\section*{Wrinkling of a stiff film: the assumption of infinite substrate depth}

\subsection*{Statement}

A film of thickness $h$ rests on a soft elastic layer of depth $H$, and the layer is fixed to a rigid base. The film is too long for its seat by a compressive strain $e$ along $x$. Nothing varies along $y$, and the strain along $y$ is zero. With $E^*=E/(1-\nu^2)$ for Young's modulus $E$ and Poisson ratio $\nu$, write $E_f^*$ for the film and $E_s^*$ for the layer. For infinite depth the wavenumber, wavelength and critical strain of the wrinkles are
\begin{equation}
k_0=\frac1h\left(\frac{3E_s^*}{E_f^*}\right)^{1/3},\qquad
\lambda_0=\frac{2\pi}{k_0},\qquad
e_0=\frac14\left(\frac{3E_s^*}{E_f^*}\right)^{2/3}.
\label{classic}
\end{equation}

Let the layer be incompressible and its depth finite, and put $\eta_0=k_0H=2\pi H/\lambda_0$. To first order in the change of substrate stiffness, the wavelength $\lambda$ and the critical strain $e_c$ are
\begin{equation}
\frac{\lambda}{\lambda_0}=1-\frac{\chi(\eta_0)}3,\qquad
\frac{e_c}{e_0}=1+\frac{2\gamma(\eta_0)}3,
\label{main}
\end{equation}
with
\begin{equation}
\gamma(\eta)=(2+4\eta+4\eta^2)\,e^{-2\eta},\qquad
\chi(\eta)=(2+4\eta+4\eta^2+8\eta^3)\,e^{-2\eta}.
\label{functions}
\end{equation}
Both functions are positive, so a finite depth shortens the wrinkles and raises the threshold. The same first correction holds for a frictionless interface and for one that allows no tangential displacement.

\subsection*{Premises}

\begin{itemize}
\item The film is a thin elastic plate with bending stiffness $D=E_f^*h^3/12$. Its mid-surface is identified with the interface, so the couple exerted by interfacial shear is dropped.
\item The layer is linear elastic, isotropic and incompressible ($\nu=1/2$), with shear modulus $G$. Hence $E_s^*=4G$.
\item The layer is unstressed before the film wrinkles, and its displacement vanishes at the base.
\item Film and layer stay in contact, and the deflection is a single sinusoid.
\end{itemize}

\subsection*{Where infinite depth enters}

The film meets the substrate through one quantity, the ratio of normal traction to deflection at wavenumber $k$. For a half-space this ratio is $E_s^*k/2$. Its derivation keeps the solutions that decay with depth $d$ and discards those that grow. For a surface deflection $A\cos kx$, the field that remains is
\begin{equation}
w=A(1+kd)\,e^{-kd}\cos kx,\qquad u=-A\,kd\,e^{-kd}\sin kx ,
\label{halffield}
\end{equation}
where $w$ is the upward and $u$ the horizontal displacement. A rigid base at $d=H$ requires both to vanish there, which (\ref{halffield}) does not satisfy. With $\eta=kH$, the relative increase of the stiffness is, to first order,
\begin{equation}
\gamma(\eta)=2\left[(1+\eta)^2+\eta^2\right]e^{-2\eta}.
\label{squares}
\end{equation}
This is twice the sum of the squared amplitudes that the half-space field would have at the base, measured in units of $A$.

\subsection*{Size for a gold film on a silicone elastomer}

The model is a gold wiring film of assumed thickness 50 nm on an elastomer of assumed Young's modulus 2 MPa and assumed Poisson ratio $1/2$. All grains are assumed to have a $\langle111\rangle$ axis along the film normal, and bulk elastic constants are used. The room-temperature values listed by Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. They give $E_f^*=$ 121 GPa by the formula proved in the last section. The elastomer has $E_s^*=$ 2.67 MPa.

For infinite depth, (\ref{classic}) then gives $\lambda_0=$ 7.77 $\mu$m and $e_0=$ 0.0408\,\%. Let the elastomer be a coating of assumed depth 6 $\mu$m on a rigid carrier. Then $\eta_0=$ 4.85, and the first correction shortens the wavelength by 2.10\,\% and raises the critical strain by 0.471\,\%.

The table adds two further assumed depths. The columns marked ``full'' come from minimising the film force with the unexpanded stiffness for an interface without tangential displacement.

\begin{center}
\begin{tabular}{cccccc}
\hline
$H$ & $\eta_0$ & \multicolumn{2}{c}{decrease of $\lambda$ (\%)} & \multicolumn{2}{c}{increase of $e_c$ (\%)}\\
($\mu$m) & & first order & full & first order & full\\
\hline
6 & 4.85 & 2.10 & 1.80 & 0.471 & 0.436\\
7 & 5.66 & 0.649 & 0.611 & 0.124 & 0.120\\
8 & 6.47 & 0.190 & 0.186 & 0.0314 & 0.0311\\
\hline
\end{tabular}
\end{center}

In every row the first-order value exceeds the full one, and the wavelength changes by a larger fraction than the threshold.

\paragraph{Depth for a given tolerance.}
Differentiation gives $\chi'(\eta)=16\eta^2(1-\eta)e^{-2\eta}$, so $\chi$ falls steadily for $\eta>1$. On that branch, the first-order wavelength shift is 1\,\% at $\eta_0=$ 5.37, which means $H/\lambda_0=$ 0.854. A deeper layer has a smaller first-order shift.

How deep must the layer be for the half-space formulas to meet a given tolerance? The plot shows the decrease of $\lambda$ and the increase of $e_c$ against $H/\lambda_0$, to first order and from the full stiffness for an incompressible layer without tangential displacement at the interface. Both changes fall steeply with depth, the wavelength needs the deeper layer for the same tolerance, and the first-order curves lie visibly above the full ones only for the shallower layers.

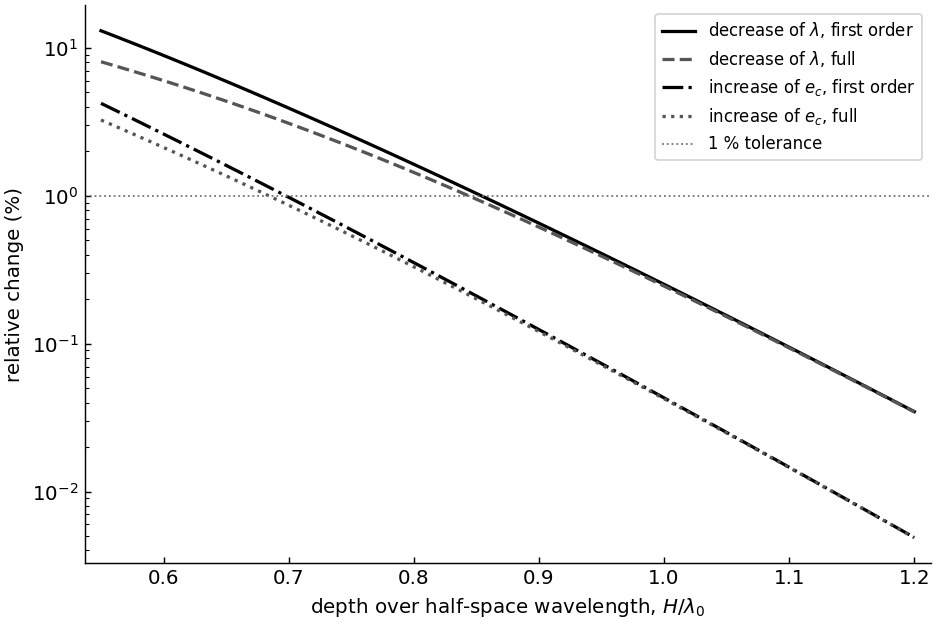

\paragraph{Modulus inferred from a wavelength.}
If the half-space formula is applied to a wavelength $\lambda$ found on a layer of finite depth, it returns an apparent modulus
\begin{equation}
E_{\rm app}^*=\frac{E_f^*}{3}\left(\frac{2\pi h}{\lambda}\right)^3 .
\end{equation}
To first order in the stiffness change, the true modulus is
\begin{equation}
E_s^*=\frac{E_{\rm app}^*}{1+\chi(2\pi H/\lambda)} .
\label{apparent}
\end{equation}
The argument of $\chi$ contains the observed wavelength, so no iteration is needed. For the model coating of depth 6 $\mu$m, the full calculation makes the apparent modulus too high by 5.60\,\%.

\subsection*{Proof 1: the force needed to wrinkle the film}

Let $P$ be the compressive force in the film per unit width, and let $\sigma$ be the upward traction that the film exerts on the layer. The reaction on the film points down, so
\begin{equation}
D\,w''''+P\,w''=-\sigma .
\end{equation}
Write the traction as $\sigma=\tfrac12E_s^*k\,\Phi(kH)\,w$, where $\Phi=1$ for infinite depth. With $w=A\cos kx$ the balance becomes
\begin{equation}
P(k)=Dk^2+\frac{E_s^*}{2k}\,\Phi(kH).
\label{force}
\end{equation}
The smallest $P(k)$ is the critical force. For $\Phi=1$ the condition $2Dk=E_s^*/(2k^2)$ gives $k_0^3=E_s^*/(4D)$, which is the first part of (\ref{classic}). At $k_0$ the foundation term is twice the bending term. The critical force is therefore $P_0=3Dk_0^2$, and $e_0=P_0/(E_f^*h)$ is the last part of (\ref{classic}).

\subsection*{Proof 2: stiffness of the layer}

Measure $z$ upward from the base and set $\zeta=kz$. An incompressible displacement with the required period is
\begin{equation}
w=f(\zeta)\cos kx,\qquad u=-f'(\zeta)\sin kx ,
\end{equation}
where a prime on $f$ denotes $d/d\zeta$. If $p$ is the pressure, equilibrium requires $G\nabla^2u=\partial p/\partial x$ and $G\nabla^2w=\partial p/\partial z$. The first equation gives
\begin{equation}
p=Gk\,(f'''-f')\cos kx ,
\end{equation}
and the second then becomes $f''''-2f''+f=0$. The conditions $f(0)=f'(0)=0$ at the base leave
\begin{equation}
f=a(\zeta\cosh\zeta-\sinh\zeta)+b\,\zeta\sinh\zeta .
\end{equation}
The normal and shear stresses at the top, $\zeta=\eta$, are
\begin{equation}
\sigma=Gk\,(3f'-f''')\cos kx,\qquad \tau=-Gk\,(f''+f)\sin kx .
\end{equation}
Abbreviate $s=\sinh\eta$ and $c=\cosh\eta$.

\emph{No tangential displacement.} The condition $f'(\eta)=0$ is met by $a=-(s+\eta c)$ and $b=\eta s$. It follows that $f(\eta)=s^2-\eta^2$ and $f'''(\eta)=-2(sc+\eta)$. Since $2G=E_s^*/2$, the stiffness factor is
\begin{equation}
\Phi_1(\eta)=\frac{sc+\eta}{s^2-\eta^2}.
\label{bonded}
\end{equation}

\emph{No friction.} The condition $f''(\eta)+f(\eta)=0$ is met by $a=c+\eta s$ and $b=-\eta c$. Now $f(\eta)=\eta-sc$ and $3f'(\eta)-f'''(\eta)=-2(c^2+\eta^2)$, so
\begin{equation}
\Phi_2(\eta)=\frac{c^2+\eta^2}{sc-\eta}.
\label{slip}
\end{equation}

With $q=e^{-2\eta}$ the two factors read
\begin{equation}
\Phi_1=\frac{1-q^2+4\eta q}{(1-q)^2-4\eta^2q},\qquad
\Phi_2=\frac{(1+q)^2+4\eta^2q}{1-q^2-4\eta q}.
\end{equation}
Expansion in $q$, with the polynomials in $\eta$ kept, gives for both
\begin{equation}
\Phi=1+(2+4\eta+4\eta^2)\,q+\dots=1+\gamma(\eta)+\dots
\end{equation}
The omitted terms contain $q^2$ or higher powers. Thus the two contact conditions share the first correction, and completing the squares gives (\ref{squares}).

\subsection*{Proof 3: shifts of wavelength and threshold}

Scale the wavenumber as $k=\kappa k_0$. Since the bending and foundation terms at $k_0$ are $P_0/3$ and $2P_0/3$, equation (\ref{force}) becomes
\begin{equation}
\frac{P}{P_0}=\frac13\left[\kappa^2+\frac2\kappa\,\Phi(\kappa\eta_0)\right].
\label{scaled}
\end{equation}
Setting the derivative to zero gives
\begin{equation}
\kappa^3=\Phi(\eta)-\eta\,\Phi'(\eta),\qquad \eta=\kappa\eta_0 .
\label{cubic}
\end{equation}
Differentiation of (\ref{functions}) yields $\gamma'(\eta)=-8\eta^2e^{-2\eta}$. Hence the right side of (\ref{cubic}) is $1+\gamma-\eta\gamma'=1+\chi(\eta)$ to first order in $q$. Because $\lambda=\lambda_0/\kappa$, the apparent modulus obeys $E_{\rm app}^*/E_s^*=\kappa^3$, and (\ref{apparent}) follows. Replacing $\eta$ by $\eta_0$ changes $\chi$ at second order, so $\kappa=1+\chi(\eta_0)/3$. This proves the wavelength formula in (\ref{main}).

For the threshold, the shift of $\kappa$ contributes to (\ref{scaled}) at second order, because $P/P_0$ for infinite depth is stationary at $\kappa=1$. What remains is the change of $\Phi$ at fixed $\kappa=1$, which adds $2\gamma(\eta_0)/3$. The threshold thus responds to the value of $\gamma$, whereas the wavelength responds also to its slope. The slope supplies the term $8\eta^3$ in $\chi$.

\subsection*{Proof 4: the amplitude}

Suppose that the interface is frictionless, that the ends of the film are held, that the axial force is uniform, and that the layer energy is quadratic in $A$. The mean of $w'^2/2$ is $A^2k^2/4$, which is the strain released by wrinkling. The energy per unit area is
\begin{equation}
U=\frac{E_f^*h}{2}\left(e-\frac{A^2k^2}{4}\right)^2+\frac{A^2k^2}{4}\,P(k).
\end{equation}
For $P(k)<E_f^*he$, the minimum over $A$ has $E_f^*h(e-A^2k^2/4)=P(k)$. Inserting this gives $U=eP-P^2/(2E_f^*h)$, which increases with $P$ in that range. The wavenumber of least $P$ therefore stays selected above the threshold, and
\begin{equation}
A=\frac2k\sqrt{e-e_c}.
\end{equation}
For infinite depth $4e_0=(k_0h)^2$, so $A=h\sqrt{e/e_0-1}$. For finite depth the factor in front of the root becomes $2\sqrt{e_c}/k$. Its relative change is $\gamma/3-\chi/3=-\tfrac83\eta_0^3e^{-2\eta_0}$, and hence
\begin{equation}
A=h\left(1-\frac83\,\eta_0^3e^{-2\eta_0}\right)\sqrt{\frac{e}{e_c}-1}.
\end{equation}
At a fixed ratio $e/e_c$ the wrinkles on the shallower layer are lower than $h\sqrt{e/e_c-1}$. For the model film on a coating of depth 6 $\mu$m, the first-order reduction under these contact conditions is 1.86\,\%.

\subsection*{Proof 5: plane-strain modulus of the (111) film}

Let $s_{11}$, $s_{12}$ and $s_{44}$ be the cubic compliances. They follow from
\begin{equation}
s_{11}-s_{12}=\frac1{C_{11}-C_{12}},\quad
s_{11}+2s_{12}=\frac1{C_{11}+2C_{12}},\quad
s_{44}=\frac1{C_{44}} .
\end{equation}
Put $J=s_{11}-s_{12}-s_{44}/2$. For perpendicular unit vectors $\mathbf a$ and $\mathbf b$, with components along the cube axes, the compliances for the strain along $\mathbf a$ under tension along $\mathbf a$ or $\mathbf b$ are
\begin{equation}
s_{aa}=s_{12}+\frac{s_{44}}2+J\sum_ia_i^4,\qquad
s_{ab}=s_{12}+J\sum_ia_i^2b_i^2 .
\end{equation}
If $\mathbf a$ lies in the (111) plane, then $\sum a_i=0$ and $\sum a_i^2=1$, which imply $\sum a_i^4=1/2$. If $\mathbf b$ lies in the same plane, then $a_i^2+b_i^2=2/3$ for each $i$, which gives $\sum a_i^2b_i^2=1/6$. Both compliances are therefore independent of the direction of $\mathbf a$ in the plane. The compliance that couples tension along $\mathbf a$ to in-plane shear is proportional to $\sum a_i^3b_i$. This sum vanishes because $\sum a_i^4$ does not change when $\mathbf a$ turns in the plane. With no traction on the film faces and no strain along $\mathbf b$,
\begin{equation}
E_f^*=\frac{s_{aa}}{s_{aa}^2-s_{ab}^2}.
\end{equation}
Grains that differ by a rotation about the film normal share this modulus. Constraint between neighbouring grains is neglected, and the film is treated as a uniform plate.